# Kirchhoff's diffraction integral as the mean of the two Rayleigh–Sommerfeld integrals

## Problem

A thin opaque mask lies in the plane $z=0$ and has an opening $A$. A plane wave travelling along $+z$ lights it from $z<0$.

(a) Derive the Kirchhoff integral and the two Rayleigh–Sommerfeld integrals for the field in $z>0$, and show that the first is the mean of the other two.

(b) Find the obliquity factors of the three forms for points many wavelengths from the opening.

(c) Find the relative difference in far-field amplitude between the first Rayleigh–Sommerfeld form and the Kirchhoff form.

(d) Evaluate the three amplitudes for a wavelength of 248 nm and a circular opening of diameter 300 nm, at 60° from the mask normal and 1 mm from the centre of the opening.

## Premises and conventions

1. The time factor is $e^{-i\omega t}$, so $e^{iks}/s$ is an outgoing spherical wave. Here $k=2\pi/\lambda$, and $\lambda$ is the wavelength in the homogeneous medium behind the mask.
2. The scalar field $U$ obeys $(\nabla^2+k^2)U=0$ in $z>0$. It is regular enough up to $z=0$ for Green's theorem to apply.
3. At large distance $r$ from the origin, $rU$ stays bounded and $r(\partial U/\partial r-ikU)\to0$, uniformly over the directions of the half-space. This is the Sommerfeld radiation condition.
4. The thin-mask assumption, used from Step 4 on, sets the field and its normal derivative in the opening equal to those of the incident wave $U_0e^{ikz}$, and sets both to zero on the opaque part.

The observation point is $P=(x,y,z)$ with $z>0$. The integration point is $Q=(x',y',z')$, and $s=|P-Q|$. Integrals over the whole mask plane are limits of integrals over discs of growing radius.

## Solution to (a)

### Step 1. The integral theorem

Let $G=e^{iks}/s$. As a function of $Q$, it obeys the Helmholtz equation everywhere except at $P$. Take the volume bounded by a disc of the plane $z'=0$, a large hemisphere in $z'>0$, and a small sphere of radius $\varepsilon$ around $P$. Inside this volume

$$G\nabla^2U-U\nabla^2G=-k^2GU+k^2UG=0 .$$

Green's theorem, with $n$ the normal pointing out of the volume, therefore gives

$$\oint\left(G\frac{\partial U}{\partial n}-U\frac{\partial G}{\partial n}\right)dS=0. \tag{1}$$

**Small sphere.** The normal out of the volume points towards $P$, so $\partial/\partial n=-\partial/\partial s$ and

$$\frac{\partial G}{\partial n}=\left(\frac1\varepsilon-ik\right)\frac{e^{ik\varepsilon}}{\varepsilon}.$$

The area is $4\pi\varepsilon^2$. The term with $G\,\partial U/\partial n$ is of order $\varepsilon$ and vanishes as $\varepsilon\to0$. The other term tends to $-4\pi U(P)$.

**Large hemisphere.** Adding and subtracting $ikGU$ gives

$$G\frac{\partial U}{\partial r}-U\frac{\partial G}{\partial r}
=G\left(\frac{\partial U}{\partial r}-ikU\right)-U\left(\frac{\partial G}{\partial r}-ikG\right).$$

In the first product, $G$ is of order $1/r$ and the bracket falls faster than $1/r$, by premise 3. In the second, $U$ is of order $1/r$ and the bracket is of order $1/r^2$. The sum falls faster than $1/r^2$ while the area grows as $r^2$, so this contribution vanishes.

**Plane.** The outward normal is $-z'$, so $\partial/\partial n=-\partial/\partial z'$. Equation (1) becomes

$$U(P)=\frac1{4\pi}\int_{z'=0}\left(U\frac{\partial G}{\partial z'}-G\frac{\partial U}{\partial z'}\right)dx'dy'. \tag{2}$$

This is the Kirchhoff integral for the half-space.

### Step 2. The mirror point

Let $\bar P=(x,y,-z)$, $\bar s=|\bar P-Q|$ and $\bar G=e^{ik\bar s}/\bar s$. The point $\bar P$ lies outside the half-space $z'>0$, so no small sphere is needed. The rest of Step 1 applies unchanged, and the left side becomes zero:

$$0=\frac1{4\pi}\int_{z'=0}\left(U\frac{\partial\bar G}{\partial z'}-\bar G\frac{\partial U}{\partial z'}\right)dx'dy'. \tag{3}$$

The two distances depend on $z'$ through $(z-z')^2$ and $(z+z')^2$. Hence on $z'=0$

$$\bar G=G,\qquad \frac{\partial\bar G}{\partial z'}=-\frac{\partial G}{\partial z'} . \tag{4}$$

### Step 3. The two Rayleigh–Sommerfeld integrals and their mean

For boundary data $f$ (field) and $g$ (derivative along $+z$) on the plane, define

$$U_{\rm I}[f]=\frac1{2\pi}\int f\,\frac{\partial G}{\partial z'}\,dx'dy',\qquad
U_{\rm II}[g]=-\frac1{2\pi}\int g\,G\,dx'dy' . \tag{5}$$

Let $f=U$ and $g=\partial U/\partial z'$ be the boundary values of a field that satisfies premises 2 and 3. The integrand of $U_{\rm I}$ then falls as the inverse cube of the distance in the plane, so $U_{\rm I}$ converges. By (2), $U_{\rm II}$ then has a limit too. With (4), equations (2) and (3) read

$$U(P)=\tfrac12\left(U_{\rm I}+U_{\rm II}\right),\qquad 0=\tfrac12\left(-U_{\rm I}+U_{\rm II}\right). \tag{6}$$

Adding and subtracting these equations gives

$$U(P)=U_{\rm I}[f]=U_{\rm II}[g]. \tag{7}$$

The first form needs the field on the plane, and the second needs its normal derivative.

Now let $f$ and $g$ be any data for which the integrals converge, whether or not they belong to one field. Inserting them in the right side of (2) defines the Kirchhoff form $U_{\rm K}[f,g]$. Comparison with (5) gives

$$\boxed{U_{\rm K}[f,g]=\tfrac12\left(U_{\rm I}[f]+U_{\rm II}[g]\right)} \tag{8}$$

Equation (8) follows from the definitions by linearity. Equation (7) requires in addition that $f$ and $g$ are boundary values of the same outgoing field.

**Check of sign and factor.** Put a point source at the mirror point $\bar P=(x,y,-z)$, with no mask present. On the plane its field is $f=e^{iks}/s$, because source and $P$ are equally far from each point of the plane. The derivative of $G$, worked out in (10) below, is $(z/s)(1/s-ik)e^{iks}/s$. With $\rho$ the distance from the axis, $\rho\,d\rho=s\,ds$, and

$$U_{\rm I}=z\int_z^\infty\frac1{s^2}\left(\frac1s-ik\right)e^{2iks}ds
=z\left[-\frac{e^{2iks}}{2s^2}\right]_z^\infty=\frac{e^{2ikz}}{2z}.$$

This is the field of the source at distance $2z$, as (7) demands.

## Solution to (b)

### Step 4. Insert the thin-mask data

The incident wave $U_0e^{ikz}$ has the value $U_0$ and the derivative $ikU_0$ at $z=0$. Premise 4 therefore gives

$$f=U_0,\quad g=ikU_0\quad\text{in }A;\qquad f=g=0\quad\text{elsewhere}. \tag{9}$$

Let $\chi$ be the angle between the $z$ axis and the line from $Q$ to $P$, so that $\cos\chi=z/s$ for $Q$ in the plane. Then $\partial s/\partial z'=-\cos\chi$ at $z'=0$, and

$$\frac{\partial G}{\partial z'}=-\cos\chi\left(ik-\frac1s\right)\frac{e^{iks}}s
=-ik\cos\chi\left(1+\frac{i}{ks}\right)\frac{e^{iks}}s . \tag{10}$$

With $-ik/(2\pi)=1/(i\lambda)$, equations (5), (8) and (9) give

$$U_{\rm I}=\frac{U_0}{i\lambda}\int_A\cos\chi\left(1+\frac i{ks}\right)\frac{e^{iks}}s\,dS, \tag{11}$$

$$U_{\rm II}=\frac{U_0}{i\lambda}\int_A\frac{e^{iks}}s\,dS, \tag{12}$$

$$U_{\rm K}=\frac{U_0}{i\lambda}\int_A\frac12\left[1+\cos\chi\left(1+\frac i{ks}\right)\right]\frac{e^{iks}}s\,dS. \tag{13}$$

### Step 5. Points many wavelengths away

The term $i/(ks)$ has modulus $\lambda/(2\pi s)$, which tends to zero as $s/\lambda$ grows. In that limit each element $dS$ contributes

$$dU=\frac{U_0}{i\lambda}\,K(\chi)\,\frac{e^{iks}}s\,dS,$$

with the obliquity factors

$$\boxed{K_{\rm I}=\cos\chi,\qquad K_{\rm II}=1,\qquad K_{\rm K}=\tfrac12(1+\cos\chi)} \tag{14}$$

The third factor is the mean of the first two, as (8) requires.

## Solution to (c)

### Step 6. One angle for the whole opening

The factors (14) belong to single elements. If the angle is the same for all elements, the factors can be taken outside the integrals. Let the opening lie within a distance $a$ of the origin. Let $P$ be at distance $R>a$ from the origin, in the direction of the unit vector $\mathbf n$, at an angle $\theta<90^\circ$ to the $z$ axis. For a point $\boldsymbol\rho$ of the opening, put $b=\mathbf n\cdot\boldsymbol\rho$. Then

$$s^2=R^2-2Rb+\rho^2=(R-b)^2+\rho^2-b^2 ,$$

and hence

$$s-(R-b)=\frac{\rho^2-b^2}{s+R-b}.$$

Since $|b|\le\rho\le a$, the right side is not negative. Thus $s\ge R-b\ge R-a$, and

$$0\le k\left[s-(R-b)\right]\le\frac{ka^2}{2(R-a)} . \tag{15}$$

Let $R\to\infty$ at fixed $\theta$, $a$ and $k$. The phase error (15) tends to zero, so $e^{iks}$ may be replaced by $e^{ikR}e^{-ikb}$. The triangle inequality gives $|s-R|\le a$, so $R/s\to1$ and $\cos\chi=R\cos\theta/s\to\cos\theta$. The term $i/(ks)$ vanishes as well. To leading order in $1/R$, all three forms become

$$U_j=\frac{U_0}{i\lambda}\,K_j(\theta)\,\frac{e^{ikR}}R\,F,\qquad
F=\int_A e^{-ik\,\mathbf n\cdot\boldsymbol\rho}\,dS, \tag{16}$$

where $j$ stands for I, II or K. The shape of the opening enters through $F$, which is common to the three forms.

### Step 7. The relative difference

In directions with $F\ne0$, the common factors cancel:

$$\frac{U_{\rm K}-U_{\rm I}}{U_{\rm K}}
=\frac{\frac12(1+\cos\theta)-\cos\theta}{\frac12(1+\cos\theta)}
=\frac{1-\cos\theta}{1+\cos\theta}.$$

The half-angle formulas $1-\cos\theta=2\sin^2(\theta/2)$ and $1+\cos\theta=2\cos^2(\theta/2)$ give

$$\boxed{\frac{U_{\rm K}-U_{\rm I}}{U_{\rm K}}=\tan^2\frac\theta2} \tag{17}$$

The first Rayleigh–Sommerfeld amplitude lies below the Kirchhoff amplitude by this fraction of the Kirchhoff value. Because $U_{\rm K}$ is the mean, the second lies above it by the same fraction:

$$U_{\rm I}=U_{\rm K}\left(1-\tan^2\frac\theta2\right),\qquad
U_{\rm II}=U_{\rm K}\left(1+\tan^2\frac\theta2\right). \tag{18}$$

At $\theta=0$ the three leading far-field amplitudes coincide. For $0<\theta<90^\circ$ and $F\ne0$ they differ. By (7), the data (9) are then not the boundary values of one field that satisfies premises 2 and 3.

The far-field amplitude relative to the Kirchhoff value, $U_j/U_{\rm K}$, is plotted against the angle $\theta$ for the three forms; where $F\ne0$, it depends on neither the wavelength nor the shape of the opening. The curves start together at $\theta=0$ and separate symmetrically about the Kirchhoff line. Towards grazing directions the first Rayleigh–Sommerfeld form falls to zero and the second rises to twice the Kirchhoff value.

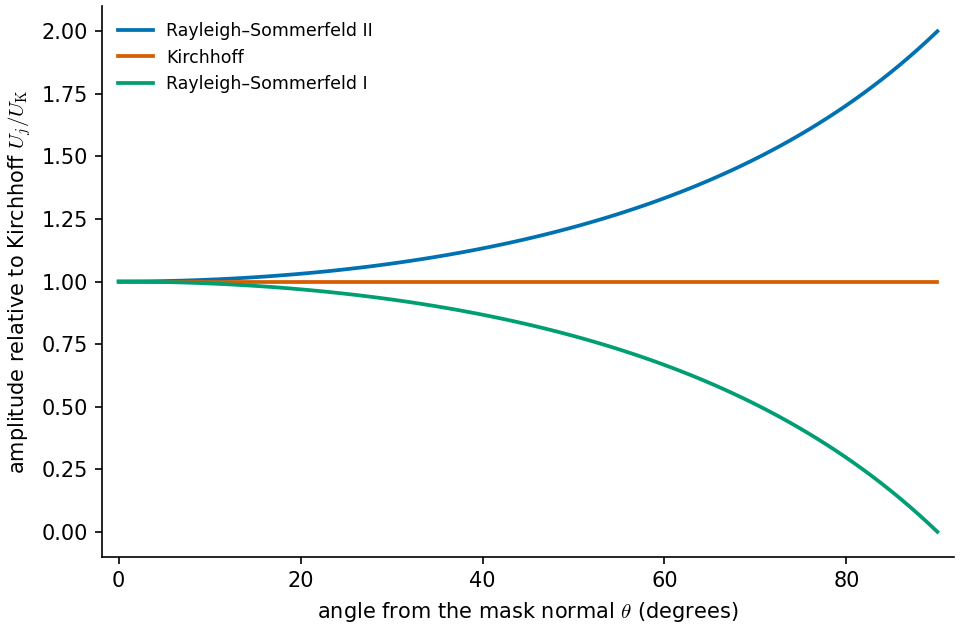

## Solution to (d)

### Step 8. The circular opening

Let $a$ be the radius of the opening. With $\varphi$ measured from the projection of $\mathbf n$ on the mask plane, $\mathbf n\cdot\boldsymbol\rho=\rho\sin\theta\cos\varphi$. Bessel's integral $\int_0^{2\pi}e^{-iv\cos\varphi}d\varphi=2\pi J_0(v)$ and the relation $\int_0^X vJ_0(v)\,dv=XJ_1(X)$ give

$$F=2\pi\int_0^aJ_0(k\rho\sin\theta)\,\rho\,d\rho=2\pi a^2\frac{J_1(X)}X,\qquad X=ka\sin\theta .$$

With $1/\lambda=k/(2\pi)$, equation (16) becomes

$$\frac{|U_j|}{|U_0|}=\frac{ka^2}R\,K_j(\theta)\left|\frac{J_1(X)}X\right| . \tag{19}$$

### Step 9. Numbers

The medium behind the mask is taken as vacuum, and the thin-mask data (9) are assumed. The radius is $a=$ 150 nm, and

- $k=$ 25.3 µm⁻¹,
- $X=$ 3.29,
- $J_1(X)/X=$ 0.0681, so $F\ne0$ in this direction.

The bound (15) on the phase error is 2.85 × 10⁻⁴ rad. The term $1/(ks)$ is at most 3.95 × 10⁻⁵. Both are below one thousandth, so (19) is used at this distance.

| Form | Obliquity factor | $\lvert U_j\rvert/\lvert U_0\rvert$ | Amplitude relative to Kirchhoff | Intensity relative to Kirchhoff |
|---|---|---|---|---|
| Rayleigh–Sommerfeld I | 0.500 | 1.94 × 10⁻⁵ | 0.667 | 0.444 |
| Kirchhoff | 0.750 | 2.91 × 10⁻⁵ | 1 | 1 |
| Rayleigh–Sommerfeld II | 1 | 3.88 × 10⁻⁵ | 1.33 | 1.78 |

Here intensity means $|U|^2$. The fraction (17) is

$$\tan^2\frac\theta2=0.333.$$

As a check, the complete integrals (11) and (13) were evaluated numerically over the opening, with the varying distance $s$, the varying angle $\chi$ and the term $i/(ks)$ kept. They give $|U_{\rm K}-U_{\rm I}|/|U_{\rm K}|=$ 0.333, which agrees with (17) to within one part in a thousand.

**Answer.** In this direction the first Rayleigh–Sommerfeld amplitude is smaller than the Kirchhoff amplitude by 33.3 % of the Kirchhoff value, and the second is larger by the same amount.